Dear colleague,

The gyroscopic width of a $^1\Pi$ level in a $^1\Sigma^+$ continuum is the product of a rotational factor, an energy scale and a dimensionless squared overlap. I derive each, take its limits, and give numbers for a model of H$_2$ D $^1\Pi_u^+$, $v\ge3$, decaying into B′ $^1\Sigma_u^+$.

## The width

Take singlet states in Hund's case (a), with $\Omega=\Lambda$, angular momenta in units of $\hbar$, reduced mass $\mu$ and $B(R)=\hbar^2/(2\mu R^2)$. The rotational energy $B(\mathbf J-\mathbf L)^2$ contains the coupling $-B(J_+L_-+J_-L_+)$ in molecule-fixed components. It conserves $J$ and parity and changes $\Omega$ by one. Let $\ell=|\langle\Omega\pm1|L_\pm|\Omega\rangle|$ be independent of $R$, and normalise the continuum to $\delta(E-E')$. For an isolated level in a continuum that varies little across its width, the golden rule gives the full width at half maximum

$$\Gamma=2\pi\ell^2|\langle vJ|B|EJ\rangle|^2\,[J(J+1)-\Omega(\Omega\pm1)].$$

Both components $\Omega=\pm1$ couple to $\Omega=0$. Choose phases so that $(|1\rangle\pm|{-1}\rangle)/\sqrt2$ have parity $\pm(-1)^J$; these are the $e$ ($\Pi^+$) and $f$ ($\Pi^-$) levels. A $^1\Sigma^+$ state has parity $(-1)^J$, so the two amplitudes add for $e$ and cancel for $f$. With $X=J(J+1)$,

$$\Gamma_e=4\pi\ell^2X\,|\langle vJ|B|EJ\rangle|^2,\qquad\Gamma_f=0.$$

Electric-dipole absorption reverses parity, so your P and R lines from a $^1\Sigma^+$ state carry this width and your Q lines do not.

## Dimensional analysis

My model has the $\Pi$ curve $\tfrac12\mu\omega^2(R-R_0)^2$ and the $\Sigma$ curve $-\Delta-F(R-R_0)$, with $F>0$, both continued over the whole axis. They include the $J$-independent rotational terms. Put $a=\sqrt{\hbar/(\mu\omega)}$, $x=(R-R_0)/a$ and $B_0=B(R_0)$. Three pure numbers remain:

$$\varepsilon=\frac a{R_0}=\sqrt{\frac{2B_0}{\hbar\omega}},\qquad s=\frac{Fa}{\hbar\omega},\qquad d=\frac{\Delta}{\hbar\omega}.$$

In the coupling I replace $B$ by $B_0e^{-2\varepsilon x}$, which has the same value and slope at $R_0$. I require $\varepsilon\sqrt{2v+1}<1$, which keeps the classical vibration at $R>0$. The squared matrix element is an energy, and without centrifugal distortion

$$\Gamma_e=4\pi\ell^2X\,\frac{B_0^2}{\hbar\omega}\,g_v,\qquad g_v=S_v^2,\qquad S_v=\int e^{-2\varepsilon x}\phi_v(x)\,u(x)\,dx.$$

Here $\phi_v$ is the normalised oscillator function. The continuum function, energy-normalised in units of $\hbar\omega$, and its turning point $t$ are

$$u=\frac b{\sqrt s}\,\mathrm{Ai}[b(t-x)],\qquad b=(2s)^{1/3},\qquad t=-\frac{v+\frac12+d}{s}.$$

Gaussian smoothing of the Airy function gives

$$G(t)=\int e^{-x^2/2}u\,dx=\sqrt{\frac{2\pi}s}\;b\,e^{st+s^2/3}\,\mathrm{Ai}[b(t+s/2)],$$

and the Hermite generating function then gives the closed form

$$S_v=\frac{1}{\sqrt{2^vv!\sqrt\pi}}\;\partial_z^v\Big[e^{2(z-\varepsilon)^2-z^2}\,G(t-2z+2\varepsilon)\Big]_{z=0}.$$

For fixed curves $\omega\propto\mu^{-1/2}$, so the energy scale $B_0^2/\hbar\omega$ goes as $\mu^{-3/2}$. An isotope ratio also contains the change of $g_v$ through $\varepsilon\propto\mu^{-1/4}$, $s\propto\mu^{1/4}$ and $d\propto\mu^{1/2}$.

## Steep and shallow continua

Set $\varepsilon=0$ in this section and the next.

**Large $s$ at fixed $t$.** The transform $\int\mathrm{Ai}(\xi)e^{p\xi}d\xi=e^{p^3/3}$, with $p=-\partial_t/b$, gives the asymptotic series $S_v=s^{-1/2}\exp[-\partial_t^3/(6s)]\,\phi_v(t)$. Hence

$$g_v=\frac{\phi_v(t)^2}{s}-\frac{\phi_v(t)\,\phi_v'''(t)}{3s^2}+\dots$$

The width maps the bound probability density at the turning point. For $t$ near the centre of the well, the local wave number $\sqrt{2v+1-t^2}$ of $\phi_v$ is about $\sqrt{2v+1}$, so the operator in the exponent is of order $s_1/s$, with $s_1=(2v+1)^{3/2}/6$.

**Small $s$ at fixed $d$.** Let $k^2=2d+2v+1>0$ and $\theta=k^3/(3s)+\pi/4$. The oscillatory Airy expansion gives

$$u\simeq\sqrt{\frac2{\pi k}}\;\mathrm{Im}\left\{e^{i(\theta+kx)}\left[1+s\left(\frac{ix^2}{2k}-\frac{x}{2k^2}-\frac{5i}{24k^3}\right)\right]\right\}.$$

Use $\int\phi_ve^{ikx}dx=\sqrt{2\pi}\,i^v\phi_v(k)$ and $\phi_v''(k)=2d\,\phi_v(k)$. For $\phi_v(k)\ne0$ the first correction is a phase shift:

$$g_v\simeq\frac4k\,\phi_v(k)^2\sin^2\!\Big(\theta+\frac{v\pi}2+\delta\Big),\qquad\delta=-s\left[\frac dk-\frac{\phi_v'(k)}{2k^2\phi_v(k)}+\frac5{24k^3}\right].$$

The envelope now maps the bound momentum density. I place this crossover at the slope $s_2$ where $|\delta|=1$.

## The gap

The turning point lies within the classical vibration, $|t|<\sqrt{2v+1}$, for $d_-<d<d_+$, with $d_\pm=-v-\tfrac12\pm s\sqrt{2v+1}$.

For $d\to+\infty$ at fixed $s$, $G$ oscillates with wave number $\kappa=\sqrt{k^2-s^2}$ and an amplitude proportional to $\kappa^{-1/2}e^{-k^2/2}$. Each $z$ derivative of $G$ brings a factor of modulus $2|s+i\kappa|=2k$, and $e^{z^2}$ corrects the amplitude by the fraction $-v(v-1)/(4k^2)$. The envelope of $g_v$ is therefore

$$\hat g_v=\frac{2^{v+2}}{\sqrt\pi\,v!}\,k^{2v-1}e^{-k^2+2s^2/3}\left[1+\frac{s^2-v(v-1)}{2k^2}+\dots\right],$$

which falls as $d^{\,v-1/2}e^{-2d}$.

For $d\to-\infty$, $t$ is large and positive, and the decaying Airy tail gives the tunnelling law

$$\ln g_v=-\tfrac43\sqrt{2s}\;t^{3/2}+2st+O(t^{1/2}).$$

## The variation of $B$

Expanding $e^{-2\varepsilon x}$ and applying the ladder relation for $x\phi_v$ gives

$$S_v=S_v^{(0)}-2\varepsilon\left[\sqrt{\tfrac v2}\,S_{v-1}^{(0)}+\sqrt{\tfrac{v+1}2}\,S_{v+1}^{(0)}\right]+O(\varepsilon^2),$$

where the $S^{(0)}$ are taken at $\varepsilon=0$ and common $s$ and $t$. When the bracket is of order $\sqrt{2v+1}\,|S_v^{(0)}|$, the first-order term matches the leading one at $2\varepsilon\sqrt{2v+1}\sim1$, where $B$ changes by a factor $e$ between the centre and a turning point of the vibration. In the steep limit the full exponential multiplies $g_v$ by $e^{-4\varepsilon t}$.

Zeros of the overlap split the width into lobes as the gap carries the turning point across the vibration, and outside $d_-<d<d_+$ the width dies away. The figure shows the closed form of $g_3$ against $d$ at $s$ = 1.92, for constant $B$ and for $\varepsilon$ = 0.174, the slope and $\varepsilon$ being those of the D–B′ model below. The variation of $B$ lowers the lobe nearest $d_-$, where the turning point lies at large $R$, and raises the one that contains the model's gap, $d$ = 0.909.

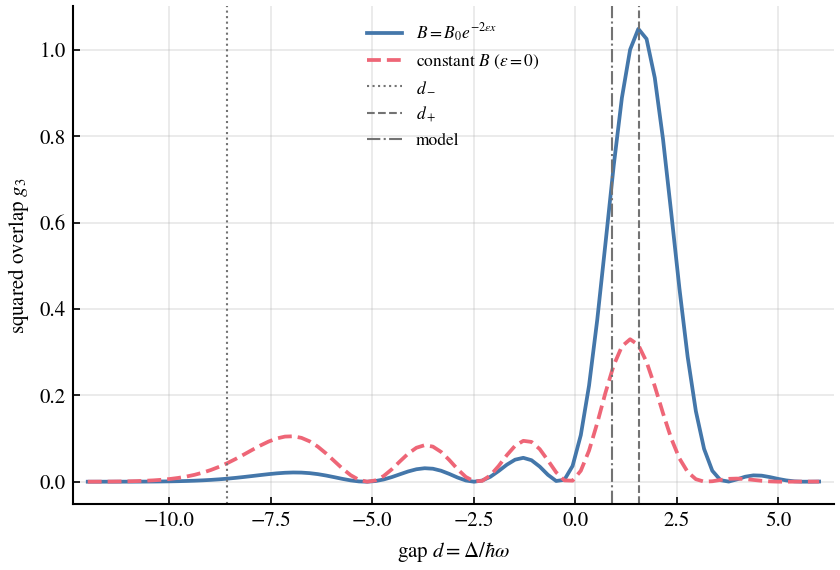

## Slow and fast rotation

Add the centrifugal energy $BX$, linearised in $x$, to both curves. Apart from a common constant it equals $-\eta x\,\hbar\omega$, with $\eta=\varepsilon^3X$. Completing the square moves the well to $x=\eta$ and replaces $g_v(s,d)$ by

$$e^{-4\varepsilon\eta}\,g_v\big(s+\eta,\;d+s\eta+\tfrac12\eta^2\big).$$

For small $\eta$, therefore,

$$\Gamma_e\propto X(1+CX+\dots),\qquad C=\varepsilon^3\big[(\partial_s+s\,\partial_d)\ln g_v-4\varepsilon\big].$$

The displacement reaches one oscillator length at $X=\varepsilon^{-3}$.

To treat overlapping levels, take an infinite ladder of spacing $\hbar\omega$ whose levels share one flat continuum and one golden-rule width $\Gamma_0\propto X$. Eliminating the continuum adds $-i\Gamma_0/2$ to every element of the level Hamiltonian, so the poles obey

$$1+\frac{i\Gamma_0}2\sum_n\frac1{E-n\hbar\omega}=0.$$

Summed symmetrically, this is $\tan(\pi E/\hbar\omega)=-iy$, with $y=\pi\Gamma_0/(2\hbar\omega)$. The widths $-2\,\mathrm{Im}\,E$ are

$$\Gamma=\frac{2\hbar\omega}\pi\,\mathrm{artanh}\,y=\Gamma_0\Big(1+\frac{y^2}3+\dots\Big),\qquad y<1,$$

$$\Gamma=\frac{2\hbar\omega}\pi\,\mathrm{artanh}\frac1y=\frac{4(\hbar\omega)^2}{\pi^2\Gamma_0}\Big(1+\frac1{3y^2}+\dots\Big),\qquad y>1.$$

The ladder's widths thus rise as $X$ and later fall as $1/X$, with the crossover at $\Gamma_0=2\hbar\omega/\pi$.

## Numbers for the D–B′ model

I take the levels $v\ge3$ as open to dissociation and use atoms of mass 1.008 amu. Energies in cm⁻¹ are divided by $hc$. The assumed parameters are $R_0$ = 1.0 Å, $\hbar\omega$ = 2200 cm⁻¹, $\Delta$ = 2000 cm⁻¹, $F$ = 3 eV/Å and $\ell^2$ = 2, the value for a pure $p$ orbital. All results below are the model's.

These inputs give $B_0$ = 33.4 cm⁻¹, $B_0^2/\hbar\omega$ = 0.509 cm⁻¹, $\varepsilon$ = 0.174, $s$ = 1.92 and $d$ = 0.909. For $v=3$ the gap lies below $d_+$ = 1.57. The slope is within a factor of two of both $s_1$ = 3.09 and $s_2$ = 2.40. The table follows from the closed form.

| $v$ | $t$ | $g_v$ | $\Gamma_e/X$ at $\eta=0$ (cm⁻¹) |
|---|---|---|---|
| 3 | −2.30 | 0.702 | 8.97 |
| 4 | −2.82 | 1.03 | 13.2 |
| 5 | −3.34 | 1.57 | 20.0 |
| 6 | −3.86 | 2.12 | 27.1 |

For $v=3$, $2\varepsilon\sqrt{2v+1}$ = 0.92, and the variation of $B$ multiplies the width by 2.70.

With deuterium atoms of 2.014 amu on the same curves, $v=5$ lies above the hydrogen $v=3$ level and is open. Relative to hydrogen, the energy scale is multiplied by 0.354 and the $v=5$ value of $\Gamma_e/X$ by 0.118.

For hydrogen $v=3$ with centrifugal distortion, $C$ = −0.0058. The R(0), R(1) and R(2) lines reach $J=1,2,3$ and have widths of 17.7, 52.0 and 101 cm⁻¹. The ladder correction $y^2/3$ to the last is 0.17 percent. The centrifugal crossover $\eta=1$ lies at $J\approx$ 13, and a ladder with the tabulated $v=3$ value of $\Gamma_e/X$ reaches $y=1$ at $J\approx$ 12.